# Critical neck radius for dislocation multiplication

A dislocation pinned at two opposite points of a crystal neck of radius $R$ is driven by a thermal stress that grows as $R^2$. It is held by a line tension whose limiting stress falls as $1/R$. Under the premises below the two meet at

$$R_c=\left(\frac{2b}{S\alpha a}\right)^{1/3},\tag{1}$$

where $b$ is the length of the Burgers vector, $\alpha$ the linear expansion coefficient, $a$ the axial curvature of the temperature and $S$ a resolving factor. The first derivation uses displacements and a balance of forces. The second uses strain compatibility and the energy of the line.

## Premises and conventions

**On the solid.** The neck is a circular cylinder with coordinates $r,\theta,z$. It is linearly elastic and isotropic, with constant $\alpha>0$, shear modulus $\mu$, Lamé constant $\lambda$, Poisson ratio $\nu$ and Young's modulus $E=2\mu(1+\nu)$. Tension is positive. The side surface is free of traction, there is no body force, and no net axial force acts across a section. The end conditions are imposed on this resultant, so by Saint-Venant's principle the fields describe sections many radii from either end.

**On the meaning of $a$.** The temperature, measured from a uniform stress-free state, is taken as

$$T=T_0+Gz+\tfrac12az^2+cr^2,\tag{2}$$

so that $a=\partial^2T/\partial z^2$. Conduction is steady, with constant conductivity $k$, no heat sources and no heat carried by the motion of the crystal. Then $\nabla^2T=a+4c=0$, and

$$c=-a/4.\tag{3}$$

An axial curvature therefore brings a radial profile with it. We take $a>0$, which makes the axis hotter than the surface by $aR^2/4$. For negative $a$ all stresses change sign and $|a|$ replaces $a$ in (1).

**On "spanning the neck".** A glide plane whose normal makes an angle $\chi<\pi/2$ with the axis cuts the cylinder in an ellipse of semi-axes $R$ and $R/\cos\chi$. The source is a segment in this plane, pinned at the two ends of the minor axis, a distance $2R$ apart. The ellipse contains the circle of radius $R$, so each circular arc through the pins, up to the semicircle, lies in the crystal.

**On the line.** The dislocation is a flexible line with the constant tension, or energy per unit length,

$$\Gamma=\tfrac12\mu b^2.\tag{4}$$

The model contains no lattice friction, no image force and no thermal activation. The criterion for multiplication is that the segment has no equilibrium shape left between its pins.

**On $S$.** For a plane with unit normal $\mathbf n$ and a unit slip direction $\mathbf m$, the resolved shear stress is $\tau=\mathbf m\cdot\boldsymbol\sigma\cdot\mathbf n$. Let $\sigma_0$ be the magnitude of the axial stress at the surface. Both derivations replace the resolved stress along the line by the uniform value

$$\tau=S\sigma_0.\tag{5}$$

This is a premise, and $S$ is a parameter of the model. A bound that holds without (5) is derived after the two routes.

## First route: displacements and forces

**Why the gradient $G$ drops out.** The displacement

$$u_r=\alpha(T_0+Gz)\,r,\qquad u_z=\alpha\left(T_0z+\tfrac12Gz^2-\tfrac12Gr^2\right)$$

has all three normal strains equal to $\alpha(T_0+Gz)$. Its shear $\partial u_r/\partial z+\partial u_z/\partial r$ vanishes. It is thus the free expansion belonging to the linear part of (2) and produces no stress. By linearity it remains to treat $T=a(z^2/2-r^2/4)$.

**The trial displacement.** A quadratic temperature calls for quadratic strains, so we try cubic displacements with four constants:

$$u_r=\alpha a\left(\tfrac12rz^2+Ar^3+BR^2r\right),\qquad u_z=\alpha a\left(\tfrac16z^3+Cr^2z+DR^2z\right).$$

The first term in each bracket is chosen to absorb the thermal strain $\alpha az^2/2$. The shear stress is $\sigma_{rz}=\mu\alpha a(1+2C)\,rz$. It must vanish on $r=R$ at each $z$, so $C=-1/2$, and it then vanishes throughout.

The normal strains are $\partial u_r/\partial r$, $u_r/r$ and $\partial u_z/\partial z$. Subtracting $\alpha T$ from each leaves the elastic strains

$$\begin{aligned}e_r&=\alpha a\left[3(A+\tfrac1{12})r^2+BR^2\right],\\ e_\theta&=\alpha a\left[(A+\tfrac14)r^2+BR^2\right],\\ e_z&=\alpha a\left[-\tfrac14r^2+DR^2\right].\end{aligned}$$

Their sum is $e=\alpha a[4(A+\tfrac1{16})r^2+(2B+D)R^2]$, and Hooke's law gives $\sigma_i=2\mu e_i+\lambda e$ for $i=r,\theta,z$.

**Equilibrium fixes $A$.** Nothing here depends on $z$ and there is no shear, so axial equilibrium is satisfied. Radial equilibrium requires

$$\frac{d\sigma_r}{dr}+\frac{\sigma_r-\sigma_\theta}{r}=0.\tag{6}$$

Substitution turns the left side into $8\alpha a(A+\tfrac1{16})(2\mu+\lambda)\,r$. Hence $A=-1/16$, whatever the moduli. The same value removes the $r^2$ term from $e$.

**The boundary conditions fix $B$ and $D$.** The free surface demands $\sigma_r(R)=0$. The axial force vanishes when the mean of $\sigma_z$ over the section is zero, and the mean of $r^2$ is $R^2/2$. The two conditions read

$$2\mu\left(B+\tfrac1{16}\right)+\lambda(2B+D)=0,\qquad 2\mu\left(D-\tfrac18\right)+\lambda(2B+D)=0.$$

Their determinant is $2\mu(2\mu+3\lambda)$, which is positive for a stable solid. The unique solution is $B=-1/16$, $D=1/8$. It has $2B+D=0$, so $e=0$ everywhere: the elastic strain changes no volume, and $\lambda$ disappears from the stress.

With $\rho=r/R$, the stresses $\sigma_i=2\mu e_i$ are

$$\sigma_r=-\tfrac12\sigma_0(1-\rho^2),\qquad \sigma_\theta=-\tfrac12\sigma_0(1-3\rho^2),\qquad \sigma_z=\sigma_0(1-2\rho^2),\tag{7}$$

$$\sigma_0=\frac{\mu\alpha aR^2}{4}=\frac{\alpha EaR^2}{8(1+\nu)}.\tag{8}$$

The surface is under hoop tension $\sigma_0$ and axial compression of the same size. The axis is under axial tension $\sigma_0$.

**Where the bow-out stress comes from.** By the Peach–Koehler formula an element $ds$ of the line feels a glide force $\tau b\,ds$ normal to itself. If its curvature is $\kappa$, the tensions at its two ends have the resultant $\Gamma\kappa\,ds$ towards the centre of curvature. Equilibrium is

$$\Gamma\kappa=\tau b.\tag{9}$$

With uniform $\tau$ the curvature is constant, and the line is a circular arc of radius $\Gamma/(\tau b)$. A circle can pass through two points $2R$ apart if and only if its radius is at least $R$. The last equilibrium is therefore the semicircle, reached at

$$\tau_c=\frac{\Gamma}{bR}=\frac{\mu b}{2R}.\tag{10}$$

The total force confirms the factor. The glide forces on any line joining the pins add to $2R\tau b$, perpendicular to the chord, and the two pins can together supply at most $2\Gamma$.

**The crossing.** Setting $S\sigma_0=\tau_c$ gives

$$\frac{S\mu\alpha aR^2}{4}=\frac{\mu b}{2R}.$$

The shear modulus cancels and $R^3=2b/(S\alpha a)$, which is (1). The left side rises with $R$ and the right side falls. An equilibrium arc thus exists for $R\le R_c$, and none exists for $R>R_c$.

## Second route: compatibility and energy

**The unknowns.** This route solves for the stresses directly and assumes no polynomial form. We seek $\sigma_r$, $\sigma_\theta$ and $\sigma_z$ as functions of $r$, finite on the axis, with no shear stress. The coefficient $c$ in (2) is left free until the end. With $\Sigma=\sigma_r+\sigma_\theta+\sigma_z$, the total strains are

$$\varepsilon_i=\frac{(1+\nu)\sigma_i-\nu\Sigma}{E}+\alpha T.$$

**The two compatibility conditions.** Eliminating $u_r$ between $\varepsilon_\theta=u_r/r$ and $\varepsilon_r=\partial u_r/\partial r$ gives one condition. Differentiating the statement of zero shear, $\partial u_r/\partial z+\partial u_z/\partial r=0$, with respect to $z$ gives the other:

$$\varepsilon_r-\varepsilon_\theta=r\frac{\partial\varepsilon_\theta}{\partial r},\qquad r\frac{\partial^2\varepsilon_\theta}{\partial z^2}+\frac{\partial\varepsilon_z}{\partial r}=0.\tag{11}$$

For an axisymmetric strain without shear, Saint-Venant's compatibility equations reduce to these two and their derivatives. The cylinder is simply connected, so (11) also guarantees that a displacement exists. The axial curvature enters through the second condition, because $\partial^2\varepsilon_\theta/\partial z^2=\alpha a$. Neither $T_0$ nor $G$ appears in either condition.

**Reduction to two linear equations.** Write $p=\sigma_r+\sigma_\theta$ and let a prime denote $d/dr$. Radial equilibrium says $\sigma_r-\sigma_\theta=-r\sigma_r'$. With this, the conditions (11) become

$$p'-\nu\sigma_z'=-2E\alpha c\,r,\qquad \sigma_z'-\nu p'=-E\alpha(a+2c)\,r.$$

Solving for the derivatives gives $\sigma_z'=-4K_zr$ and $p'=-8K_rr$, where

$$K_z=\frac{E\alpha\,[a+2(1+\nu)c]}{4(1-\nu^2)},\qquad K_r=\frac{E\alpha\,[\nu a+2(1+\nu)c]}{8(1-\nu^2)}.\tag{12}$$

**Integration.** The condition of zero axial force fixes the constant in $\sigma_z$:

$$\sigma_z=K_z(R^2-2r^2).$$

For the other two stresses, $p=p_0-4K_rr^2$ with a constant $p_0$, and radial equilibrium can be written $(r^2\sigma_r)'=rp$. The solution that is finite on the axis is $\sigma_r=p_0/2-K_rr^2$. The free surface sets $p_0=2K_rR^2$, so

$$\sigma_r=K_r(R^2-r^2),\qquad \sigma_\theta=p-\sigma_r=K_r(R^2-3r^2).$$

Now impose steady conduction, $c=-a/4$. The square brackets in (12) become $a(1-\nu)/2$ and $-a(1-\nu)/2$. The factor $1-\nu$ cancels against the denominators, leaving

$$K_z=\frac{\alpha Ea}{8(1+\nu)},\qquad K_r=-\tfrac12K_z.$$

With $\sigma_0=K_zR^2$, these are the stresses (7) and (8), obtained without a trial displacement.

**The energy of the bowed line.** Let the line have length $\ell$ and let it have swept an area $\mathcal A$ from the chord. The stress has then done the work $\tau b\mathcal A$, and up to a constant the energy is

$$W=\Gamma\ell-\tau b\mathcal A.$$

By the isoperimetric theorem, the shortest line that joins the pins and encloses a given area with the chord is a circular arc. The search for a minimum of $W$ can therefore be confined to such arcs. Label them by the half-angle $\psi$ subtended at the centre, with $0<\psi\le\pi/2$. The radius is $R/\sin\psi$, and

$$\ell=\frac{2R\psi}{\sin\psi},\qquad \mathcal A=\frac{R^2(\psi-\sin\psi\cos\psi)}{\sin^2\psi}.$$

The derivatives of $\ell$ and $\mathcal A$ share the factor $\sin\psi-\psi\cos\psi$, so that

$$\frac{dW}{d\psi}=\frac{2R(\sin\psi-\psi\cos\psi)}{\sin^3\psi}\,\left(\Gamma\sin\psi-\tau bR\right).\tag{13}$$

**Where the minimum is lost.** The shared factor is zero at $\psi=0$ and has the positive derivative $\psi\sin\psi$, so it is positive over the whole range. The last bracket decides the sign of (13).

If $\tau bR<\Gamma$, the energy first falls and then rises, with a minimum at $\sin\psi=\tau bR/\Gamma$. This arc is stable. If $\tau bR>\Gamma$, the energy falls all the way from the chord to the semicircle, and no arc holds the line.

Insert $\tau=SK_zR^2$ and write the tension (4) as $\Gamma=Eb^2/[4(1+\nu)]$. The factor $E/(1+\nu)$ cancels, and the stable arc has

$$\sin\psi=\frac{S\alpha aR^3}{2b}.\tag{14}$$

The minimum is lost when the right side reaches 1, which is again (1). Below the threshold, (14) reads $\sin\psi=(R/R_c)^3$, and the middle of the line stands a distance $R\tan(\psi/2)$ from the chord. At half the critical radius this distance is 0.0627 $R$.

## What each route assumes

**Both routes.** They share the long isotropic cylinder with a free side and no axial load, the temperature (2) with (3), the pins a diameter apart, the constant tension (4) and the uniform resolved stress (5). Both add the thermal stress of a dislocation-free body to the self-force of the line, which $\Gamma$ represents. Their agreement checks the solution of this model and does not test these shared premises.

**The first route.** It assumes a cubic displacement. Substitution justifies the choice, since the field satisfies equilibrium and the boundary conditions, and Kirchhoff's uniqueness theorem excludes another stress field with the same surface and end tractions. The route uses (3) from the start. For the line it assumes a local balance of forces, and its criterion is the existence of an equilibrium. It does not examine stability. Its equation (9) remains valid when $\tau$ varies along the line.

**The second route.** It assumes stresses free of shear and independent of $z$, and justifies this by satisfying (11). It derives their radial form and admits any $c$. For the line it assumes that the shape relaxes towards lower energy, and its criterion is the existence of a minimum. It thereby proves that the subcritical arc is stable. It needs uniform $\tau$ to write the work as $\tau b\mathcal A$ and so to apply the isoperimetric theorem.

**On the cancellation of the moduli.** Two separate facts are involved. The modulus $\mu$ cancels because the thermal stress and the line tension are both proportional to it. The absence of $\nu$ from the stress comes from the heat equation. Putting $E=2\mu(1+\nu)$ in (12) and differentiating at fixed $\mu$ gives

$$\frac{\partial K_z}{\partial\nu}=\frac{\mu\alpha(a+4c)}{2(1-\nu)^2}.$$

Within the family (2), the axial stress is thus independent of $\nu$ if and only if $\nabla^2T=0$. Flat isotherms, $c=0$, would give $K_z=\mu\alpha a/[2(1-\nu)]$, which is $2/(1-\nu)$ times the value for steady conduction.

The coefficient in (4) also carries through. A tension $\Gamma=\beta\mu b^2$ with constant $\beta$ gives $R_c=[4\beta b/(S\alpha a)]^{1/3}$, and (1) is the case $\beta=1/2$.

**On the size of $S$.** The stresses (7) are principal stresses, and a resolved shear stress cannot exceed half the largest difference between them. The differences are

$$\sigma_z-\sigma_r=\tfrac12\sigma_0(3-5\rho^2),\qquad \sigma_z-\sigma_\theta=\tfrac12\sigma_0(3-7\rho^2),\qquad \sigma_\theta-\sigma_r=\sigma_0\rho^2.$$

The largest magnitude is $2\sigma_0$, reached by the second difference at the surface. Hence $|\tau|\le\sigma_0$ for any slip system, and a factor that represents the field (7) has $S\le1$.

For a definite case, assume a $[001]$ axis and slip on $\{111\}$ planes along $\langle110\rangle$. Let $x$ and $y$ be coordinates along $[100]$ and $[010]$ in units of $R$. Rotating (7) to these axes gives

$$\sigma_{xx}=\tfrac12\sigma_0(x^2+3y^2-1),\qquad \sigma_{yy}=\tfrac12\sigma_0(3x^2+y^2-1),\qquad \sigma_{xy}=-\sigma_0xy.$$

On the plane $(111)$ the direction $[10\bar1]$ carries

$$\tau=\frac{\sigma_{xx}+\sigma_{xy}-\sigma_z}{\sqrt6}=\sigma_0\,\frac{5x^2+7y^2-2xy-3}{2\sqrt6}.\tag{15}$$

The quadratic form has eigenvalues $6\pm\sqrt2$. The ratio $\tau/\sigma_0$ therefore runs from −0.612 on the axis to a maximum at the surface of

$$S_{\max}=\frac{3+\sqrt2}{2\sqrt6},$$

which is 0.901. The direction $[1\bar10]$ carries $\sigma_0(y^2-x^2)/\sqrt6$, whose peak is smaller. The remaining systems follow from these two by symmetry. Since (15) changes sign within the section, the uniform value (5) is a replacement for the field and cannot be read off from the orientation alone.

**What survives without uniform stress.** Write the resolved stress as $\tau=\sigma_0s(x,y)$ and measure lengths in units of $R$. Equation (9) becomes

$$\kappa R=\Lambda\,s(x,y),\qquad \Lambda=\frac{\alpha aR^3}{2b}.$$

For a given slip geometry, $\Lambda$ is the single parameter of the problem. If equilibrium is lost at some value $\Lambda_c$, the corresponding radius has the form (1) with $S=1/\Lambda_c$.

A bound follows as well. Suppose $|s|\le S_{\max}$ and $\Lambda S_{\max}<1$. On each side of the chord draw an arc through the pins whose curvature lies between $\Lambda S_{\max}/R$ and $1/R$. Let the line start on the chord and move in the direction of the net force.

If the line got ahead of either arc, then at its point of greatest lead it would be parallel to the arc and at least as strongly curved. The tension there would exceed the glide force and pull it back, so no lead can grow from zero. The line stays between the two arcs. Equation (1) with $S=S_{\max}$ is therefore a radius below which this source cannot operate in the full field (7).

**On what is held fixed.** Equation (1) compares necks of equal $a$. The heat flux leaving the side is $q=-k\,\partial T/\partial r=kaR/2$. If necks are compared at equal $q$, then $a=2q/(kR)$, and the same condition gives $R_c=[bk/(S\alpha q)]^{1/2}$.

## A germanium neck

**The inputs.** Take $a$ = 300000 K/m². The compiled expansion coefficient of germanium is 5.7 ppm/K at 293 K (Kaye and Laby Online, NPL), and the model uses it as a constant. The length $b$ = 0.4 nm and the factor $S$ = 0.5 are assumed parameters, so the radii below are those of the model.

| Choice of $S$ | $S$ | $R_c$ (mm) | Diameter $2R_c$ (mm) |
|---|---|---|---|
| Bound for any slip system | 1 | 0.776 | 1.55 |
| Bound for the assumed $[001]$ geometry | 0.901 | 0.804 | 1.61 |
| Assumed uniform stress | 0.5 | 0.978 | 1.96 |

No elastic constant enters the table. Because of the cube root, halving either $S$ or $a$ multiplies $R_c$ by 1.26, and doubling $R_c$ requires an eightfold reduction of $a$.

**The stresses at threshold.** These do need a modulus. The compiled constants $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (Råsander 2015) give the Voigt average $\mu=(C_{11}-C_{12}+3C_{44})/5$ = 56.4 GPa, which we adopt for the isotropic model. For the last row of the table, (8) gives $\sigma_0$ = 23.1 kPa and (10) gives $\tau_c$ = 11.5 kPa.

The crossing $S\sigma_0=\tau_c$ that gives (1) is drawn for this modulus and the three values of $S$ in the table, with $a$ = 300000 K/m² and $b$ = 0.4 nm held fixed. The driving stress rises as $R^2$ while the limit set by the line tension falls as $1/R$, so no equilibrium arc exists to the right of each intersection. Lowering $S$ moves the intersection only from 0.776 mm at $S=1$ to the marked $R_c$ = 0.978 mm at the assumed $S$ = 0.5.

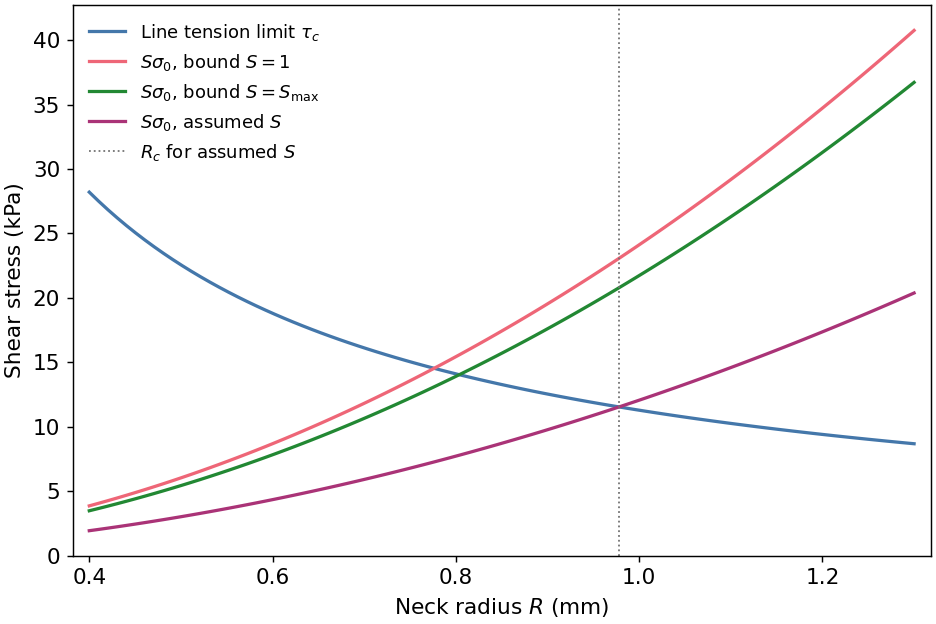

The axis is then 0.072 K hotter than the surface. With the compiled conductivity $k$ = 58 W/(m K) (Ioffe Institute), also used as a constant, the side flux that sustains this temperature field is 8.5 kW/m².